Dear colleague,

A ferroelectric capacitor charged through a resistor shows a falling voltage with a rising charge when its polarization takes up charge faster than the resistor delivers it. I derive this criterion below as a worked problem and apply it to a model of your lead zirconate titanate (PZT) capacitor. Every parameter of the capacitor is assumed, so the numbers belong to the model and not to the material.

\subsection*{Problem}

A source of voltage $V_s$ drives the capacitor through a resistor $R=50\,\mathrm{k}\Omega$. The source is at zero for $t<0$ and steps to the constant value $V_s=5\,\mathrm{V}$ at $t=0$. The capacitor has no leakage and the circuit has no inductance. With $V_F$ the voltage across the capacitor, the free charge on the electrode joined to the resistor is
\begin{equation}
Q=C_0V_F+AP .
\label{eq:charge}
\end{equation}
Here $A$ is the electrode area and $C_0>0$ is a constant capacitance that represents the linear dielectric response. The switchable polarization $P$ is averaged over the area, is counted positive when it points from that electrode into the film, and lies between $-P_s$ and $+P_s$. The assumed values are
\begin{equation}
A=2500\,\mu\mathrm{m}^2,\qquad C_0=100\,\mathrm{pF},\qquad P_s=30\,\mu\mathrm{C/cm^2}.
\end{equation}
At $t=0$ the capacitor has $V_F=0$ and $P=-P_s$.

For parts (c) and (d), assume the following switching law. The reversed domains are cylinders that run through the film and are centred on a square lattice of spacing $\ell$. The polarization is $+P_s$ inside them and $-P_s$ outside. Their common radius $r$ starts at zero, stays fixed while $V_F$ is at or below a threshold $V_{\mathrm{th}}$, and above the threshold grows as
\begin{equation}
\frac{dr}{dt}=\kappa\,(V_F-V_{\mathrm{th}}).
\label{eq:wall}
\end{equation}
The assumed values are $V_{\mathrm{th}}=2\,\mathrm{V}$, $\kappa=0.2\,\mathrm{m/(V\,s)}$ and $\ell=5\,\mu\mathrm{m}$. This law is used until neighbouring domains touch, at $r=\ell/2$.

\begin{enumerate}
\item[(a)] Without using a switching law, find the necessary and sufficient condition for $V_F$ to fall while $Q$ rises. Evaluate the switching rate that it demands at $V_F=V_{\mathrm{th}}$.
\item[(b)] Show that, with a constant source, this behaviour lasts a finite time.
\item[(c)] Solve the circuit for the growing domains.
\item[(d)] Find when the voltage starts to fall, how far it has fallen when the domains touch, and how much charge has arrived in between.
\item[(e)] Find a property that a law $dP/dt=f(P,V_F)$ must have if the voltage is to turn from rising to falling under a constant source.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The criterion.}
Define the current through the resistor and the switching current by
\begin{equation}
i=\frac{V_s-V_F}{R},\qquad i_P=A\,\frac{dP}{dt}.
\end{equation}
Without leakage, charge conservation gives $dQ/dt=i$. Differentiating Eq.~\eqref{eq:charge} therefore yields the circuit equation
\begin{equation}
C_0\frac{dV_F}{dt}+A\frac{dP}{dt}=\frac{V_s-V_F}{R},
\label{eq:circuit}
\end{equation}
and the two rates that interest us are
\begin{equation}
\frac{dQ}{dt}=i,\qquad \frac{dV_F}{dt}=\frac{i-i_P}{C_0}.
\label{eq:rates}
\end{equation}
The charge rises if and only if $i>0$. Since $C_0>0$, the voltage falls if and only if $i_P>i$. Both happen together if and only if
\begin{equation}
\boxed{\;A\,\frac{dP}{dt}>\frac{V_s-V_F}{R}>0\;}
\label{eq:criterion}
\end{equation}
The premises are Eq.~\eqref{eq:charge} with constant $A$ and $C_0$, an ohmic resistor and the absence of leakage. No equation for $P$ has entered, and the constancy of $V_s$ has not been used, so the criterion holds for any switching law and any source waveform. By Eq.~\eqref{eq:rates}, the part $i_P-i$ of the switching current that the resistor does not supply is drawn from the charge $C_0V_F$, which lowers the voltage.

The slope of the curve of $Q$ against $V_F$ traced during the transient is the differential capacitance. For $i\neq0$ and $i_P\neq i$, Eq.~\eqref{eq:rates} gives
\begin{equation}
C_d=\frac{dQ/dt}{dV_F/dt}=\frac{C_0}{1-i_P/i}.
\label{eq:cd}
\end{equation}
It is negative if and only if $i_P/i>1$. For $i>0$ this is the criterion \eqref{eq:criterion}. For $i<0$ it is the mirror case $i_P<i<0$, in which the voltage rises while the charge falls.

At $V_F=V_{\mathrm{th}}$ the resistor carries the voltage $U=V_s-V_{\mathrm{th}}=3\,\mathrm{V}$ and the current
\begin{equation}
\frac{U}{R}=\frac{3\,\mathrm{V}}{50\,\mathrm{k}\Omega}=60\,\mu\mathrm{A}.
\end{equation}
To make the voltage fall at that point, your capacitor would have to switch at a rate
\begin{equation}
\frac{dP}{dt}>\frac{60\,\mu\mathrm{A}}{2500\,\mu\mathrm{m}^2}=2.40\,\frac{\mu\mathrm{C}}{\mathrm{cm^2}\,\mu\mathrm{s}}.
\end{equation}

\paragraph{(b) The effect is transient.}
Let the criterion hold between $t_1$ and $t_2$, with $i(t_1)>0$. Because $V_s$ is constant and $V_F$ falls, the current rises, so $i_P>i>i(t_1)$ inside the interval. Integration gives $A[P(t_2)-P(t_1)]>i(t_1)\,(t_2-t_1)$. With $P(t_2)\le P_s$ it follows that
\begin{equation}
t_2-t_1<\frac{A\,[P_s-P(t_1)]}{i(t_1)}.
\label{eq:bound}
\end{equation}
The fall thus ends before the initial current could have delivered the charge that remains to be switched, whatever the switching law.

\paragraph{(c) The growing domains.}
Below the threshold $i_P=0$, so the criterion fails and Eq.~\eqref{eq:circuit} gives $V_F=V_s(1-e^{-t/\tau})$, with
\begin{equation}
\tau=RC_0=(50\,\mathrm{k}\Omega)(100\,\mathrm{pF})=5\,\mu\mathrm{s}.
\end{equation}
The voltage reaches the threshold at
\begin{equation}
t_0=\tau\ln\frac{V_s}{U}=2.55\,\mu\mathrm{s}.
\end{equation}
From then on each lattice cell of area $\ell^2$ contains a reversed disc of area $\pi r^2$, so that
\begin{equation}
P=-P_s+2P_s\,\frac{\pi r^2}{\ell^2},\qquad r\le\frac{\ell}{2}.
\label{eq:pol}
\end{equation}
Introduce the dimensionless time, voltage and radius
\begin{equation}
s=\frac{t-t_0}{\tau},\qquad u=\frac{V_F-V_{\mathrm{th}}}{U},\qquad y=\frac{r}{r_0},
\end{equation}
where the unit of length is
\begin{equation}
r_0=\kappa U\tau=\Bigl(0.2\,\frac{\mathrm{m}}{\mathrm{V\,s}}\Bigr)(3\,\mathrm{V})(5\,\mu\mathrm{s})=3\,\mu\mathrm{m}.
\end{equation}
With a dot for $d/ds$, Eq.~\eqref{eq:wall} becomes $\dot y=u$. Equation~\eqref{eq:pol} becomes $A(P+P_s)=C_0U g y^2$, with
\begin{equation}
g=2\pi\,\frac{AP_s}{C_0U}\Bigl(\frac{r_0}{\ell}\Bigr)^2
=2\pi\,\frac{0.750\,\mathrm{nC}}{0.300\,\mathrm{nC}}\Bigl(\frac{3\,\mu\mathrm{m}}{5\,\mu\mathrm{m}}\Bigr)^2=5.65.
\end{equation}
The two currents are then
\begin{equation}
i=\frac{U}{R}\,(1-u),\qquad i_P=\frac{U}{R}\,2gyu,
\label{eq:currents}
\end{equation}
and the circuit equation reads
\begin{equation}
\dot u=1-u-2gyu,\qquad u(0)=y(0)=0.
\label{eq:scaled}
\end{equation}

The shape of the transient follows from this equation before we solve it. At $u=0$ the slope is $\dot u=1$, and at $u=1$ it is $-2gy<0$, so $0<u<1$ for $s>0$. The walls therefore keep moving and the current stays positive, which is the right-hand inequality of the criterion. A further derivative gives
\begin{equation}
\ddot u=-(1+2gy)\,\dot u-2gu^2 .
\end{equation}
Wherever $\dot u=0$ we have $\ddot u<0$, so every stationary point is a maximum and there is at most one. Once the voltage has passed it, the criterion holds without interruption until the domains touch.

To solve Eq.~\eqref{eq:scaled}, use $u=\dot y$ and integrate once from $s=0$. The result is the Riccati equation
\begin{equation}
\dot y+y+gy^2=s.
\label{eq:riccati}
\end{equation}
The substitution $y=\dot w/(gw)$ makes it linear: $\ddot w+\dot w=gsw$. Putting
\begin{equation}
w=e^{-s/2}\varphi(z),\qquad z=g^{-2/3}\Bigl(gs+\frac14\Bigr)
\end{equation}
turns this into Airy's equation $\varphi''=z\varphi$, where a prime denotes $d/dz$. The normalization of $w$ cancels in $y$, so we take $\varphi=\mathrm{Bi}(z)+b\,\mathrm{Ai}(z)$. Its logarithmic derivative is
\begin{equation}
L(z)=\frac{\varphi'}{\varphi}=\frac{1}{\mathrm{Ai}(z)}\Bigl[\mathrm{Ai}'(z)+\frac{1}{\pi\varphi(z)}\Bigr],
\end{equation}
where the second form uses the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$. The radius follows from the substitution, and the voltage from $u=s-y-gy^2$:
\begin{equation}
y=g^{-2/3}L-\frac{1}{2g},\qquad u=g^{-1/3}\,(z-L^2).
\label{eq:solution}
\end{equation}
The condition $y(0)=0$ requires $2g^{1/3}L(z_0)=1$ at $z_0=g^{-2/3}/4=0.0788$, and this fixes
\begin{equation}
b=\frac{2g^{1/3}\mathrm{Bi}'(z_0)-\mathrm{Bi}(z_0)}{\mathrm{Ai}(z_0)-2g^{1/3}\mathrm{Ai}'(z_0)}=0.761.
\end{equation}

\paragraph{(d) The numbers.}
The voltage peaks when $i_P=i$, that is, when $2gyu=1-u$. Inserting Eq.~\eqref{eq:solution} and solving numerically gives $s_p=0.655$, with $u_p=0.362$ and $y_p=0.156$. In dimensional form,
\begin{equation}
t_p=t_0+s_p\tau=5.83\,\mu\mathrm{s},\qquad
V_F(t_p)=V_{\mathrm{th}}+u_pU=3.086\,\mathrm{V}.
\end{equation}
Both currents then equal $38.3\,\mu\mathrm{A}$, and Eq.~\eqref{eq:pol} gives $P(t_p)=-28.4\,\mu\mathrm{C/cm^2}$.

The domains touch when $y=\ell/(2r_0)=0.833$. Equation~\eqref{eq:solution} reaches this value at $s_c=4.86$, where $u_c=0.0969$, so that
\begin{equation}
t_c=t_0+s_c\tau=26.8\,\mu\mathrm{s},\qquad
V_F(t_c)=V_{\mathrm{th}}+u_cU=2.291\,\mathrm{V}.
\end{equation}
The reversed fraction of the area is then $\pi/4$, and $P(t_c)=(\pi/2-1)P_s=17.1\,\mu\mathrm{C/cm^2}$.

The table follows the transient from the threshold to contact. Its currents come from Eq.~\eqref{eq:currents} and its capacitances from Eq.~\eqref{eq:cd}. The charge delivered since the step is $q=Q(t)-Q(0)=C_0(V_F+Ugy^2)$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$s$ & $t$ ($\mu$s) & $V_F$ (V) & $q$ (nC) & $i$ ($\mu$A) & $i_P$ ($\mu$A) & $C_d$ (nF)\\
\hline
$0$ & $2.55$ & $2.000$ & $0.200$ & $60.00$ & $0$ & $0.100$\\
$1/3$ & $4.22$ & $2.812$ & $0.285$ & $43.75$ & $9.00$ & $0.126$\\
$s_p$ & $5.83$ & $3.086$ & $0.350$ & $38.29$ & $38.29$ & diverges\\
$1$ & $7.55$ & $2.914$ & $0.418$ & $41.72$ & $56.49$ & $-0.283$\\
$2$ & $12.55$ & $2.486$ & $0.653$ & $50.28$ & $53.71$ & $-1.47$\\
$3$ & $17.55$ & $2.378$ & $0.911$ & $52.44$ & $53.87$ & $-3.66$\\
$s_c$ & $26.84$ & $2.291$ & $1.407$ & $54.18$ & $54.82$ & $-8.58$\\
\hline
\end{tabular}
\end{center}

The charge rises throughout. In the rows before the peak $i_P<i$ and $C_d$ is positive; in the rows after it $i_P>i>0$ and $C_d$ is negative.

The voltage $V_F$ is plotted against time from the step until the domains touch, for $V_s=5\,\mathrm{V}$, $\tau=5\,\mu\mathrm{s}$ and $g=5.65$, beside the curve $V_s(1-e^{-t/\tau})$ that it would follow without switching. The two coincide up to the threshold, after which the growing domains take up an increasing share of the current and the voltage peaks at $3.086\,\mathrm{V}$ at $t_p=5.83\,\mu\mathrm{s}$. It then falls back towards $V_{\mathrm{th}}$, while the charge keeps rising because $V_F$ stays below $V_s$.

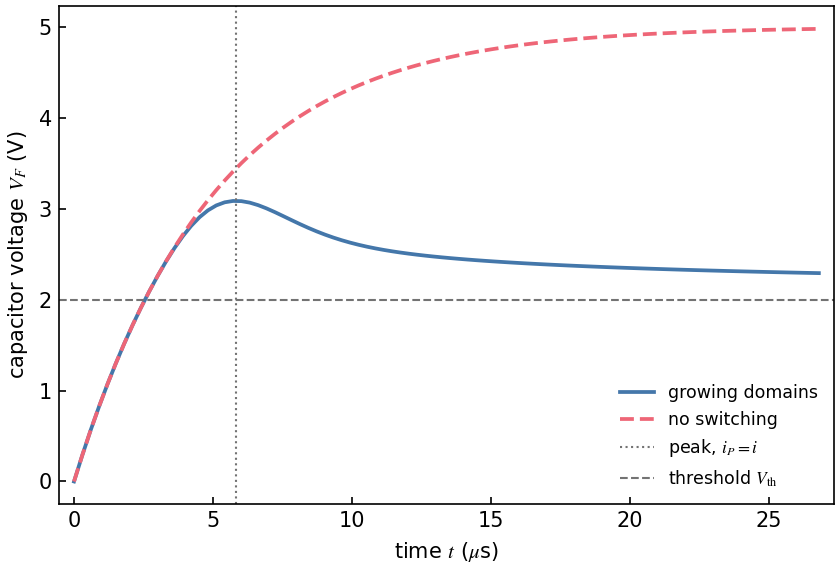

Between peak and contact, a span of $21.0\,\mu\mathrm{s}$, the voltage changes by $\Delta V_F=-0.795\,\mathrm{V}$. By Eq.~\eqref{eq:charge}, the charge changes by
\begin{equation}
\Delta Q=A\,\Delta P+C_0\,\Delta V_F
=1.137\,\mathrm{nC}-0.079\,\mathrm{nC}
=1.057\,\mathrm{nC}.
\end{equation}
A straight line through these two points of your $Q$--$V_F$ plot would have the slope $\Delta Q/\Delta V_F=-1.33\,\mathrm{nF}$, although $C_0$ is positive and constant.

After contact Eq.~\eqref{eq:pol} no longer applies, but the bound \eqref{eq:bound} does. With $t_1=t_c$ it limits the remaining duration of the fall to
\begin{equation}
t_2-t_c<\frac{2AP_s\,(1-\pi/4)}{i(t_c)}
=\frac{0.322\,\mathrm{nC}}{54.2\,\mu\mathrm{A}}=5.94\,\mu\mathrm{s}.
\end{equation}
The interval of negative capacitance that opens at $5.83\,\mu\mathrm{s}$ therefore closes between $26.8\,\mu\mathrm{s}$ and $32.8\,\mu\mathrm{s}$, however the domains merge.

\paragraph{(e) What the switching law must supply.}
Let $dP/dt=f(P,V_F)$, with continuous partial derivatives $f_P$ and $f_V$ along the trajectory, and write $W=dV_F/dt$. Differentiating Eq.~\eqref{eq:circuit} at constant $V_s$ gives
\begin{equation}
C_0\frac{dW}{dt}=-\Bigl(\frac1R+Af_V\Bigr)W-Aff_P .
\end{equation}
Choose a time $t_a$ at which $W>0$, and let $\Lambda(t)$ be the integral of $(1/R+Af_V)/C_0$ from $t_a$ to $t$. With the integrating factor $e^{\Lambda}$ we obtain
\begin{equation}
W(t)\,e^{\Lambda(t)}=W(t_a)-\frac{A}{C_0}\int_{t_a}^{t}e^{\Lambda}ff_P\,d\tilde t .
\end{equation}
If $ff_P\le0$ along the whole trajectory, $W$ stays positive. For forward switching, $f>0$, a turn from rising to falling voltage thus requires $f_P>0$ somewhere: at fixed voltage, the switching must speed up as it proceeds.

Three laws illustrate this necessary condition. For the relaxation law $f=k(V_F-V_{\mathrm{th}})(P_s-P)$ above the threshold, with a constant $k>0$,
\begin{equation}
ff_P=-k^2(V_F-V_{\mathrm{th}})^2(P_s-P)\le0 .
\end{equation}
Since $W=U/\tau>0$ at the threshold, this law does not meet the criterion after the voltage step, however large $k$ is.

For the growing cylinders with $r>0$, eliminating $r$ between Eqs.~\eqref{eq:wall} and \eqref{eq:pol} gives
\begin{equation}
f=\frac{\kappa}{\ell}(V_F-V_{\mathrm{th}})\sqrt{8\pi P_s(P+P_s)},\qquad
ff_P=\frac{4\pi P_s\kappa^2}{\ell^2}(V_F-V_{\mathrm{th}})^2>0 .
\end{equation}
Here the switching speeds up because the walls lengthen as the domains grow.

For the Landau--Khalatnikov law $\rho\,dP/dt=V_F/d-dG/dP$, with a kinetic coefficient $\rho>0$, a film thickness $d$ and a free-energy density $G(P)$, we have $f_P=-\rho^{-1}d^2G/dP^2$. In this law the switching speeds up where $G$ has negative curvature.

If you record a falling $V_F$ with a rising $Q$ in this circuit, you have therefore established the inequality \eqref{eq:criterion}. The observation does not by itself establish a negative curvature of $G$, because the growing cylinders, whose law contains no such function, produce it too.

Yours,

your colleague in theory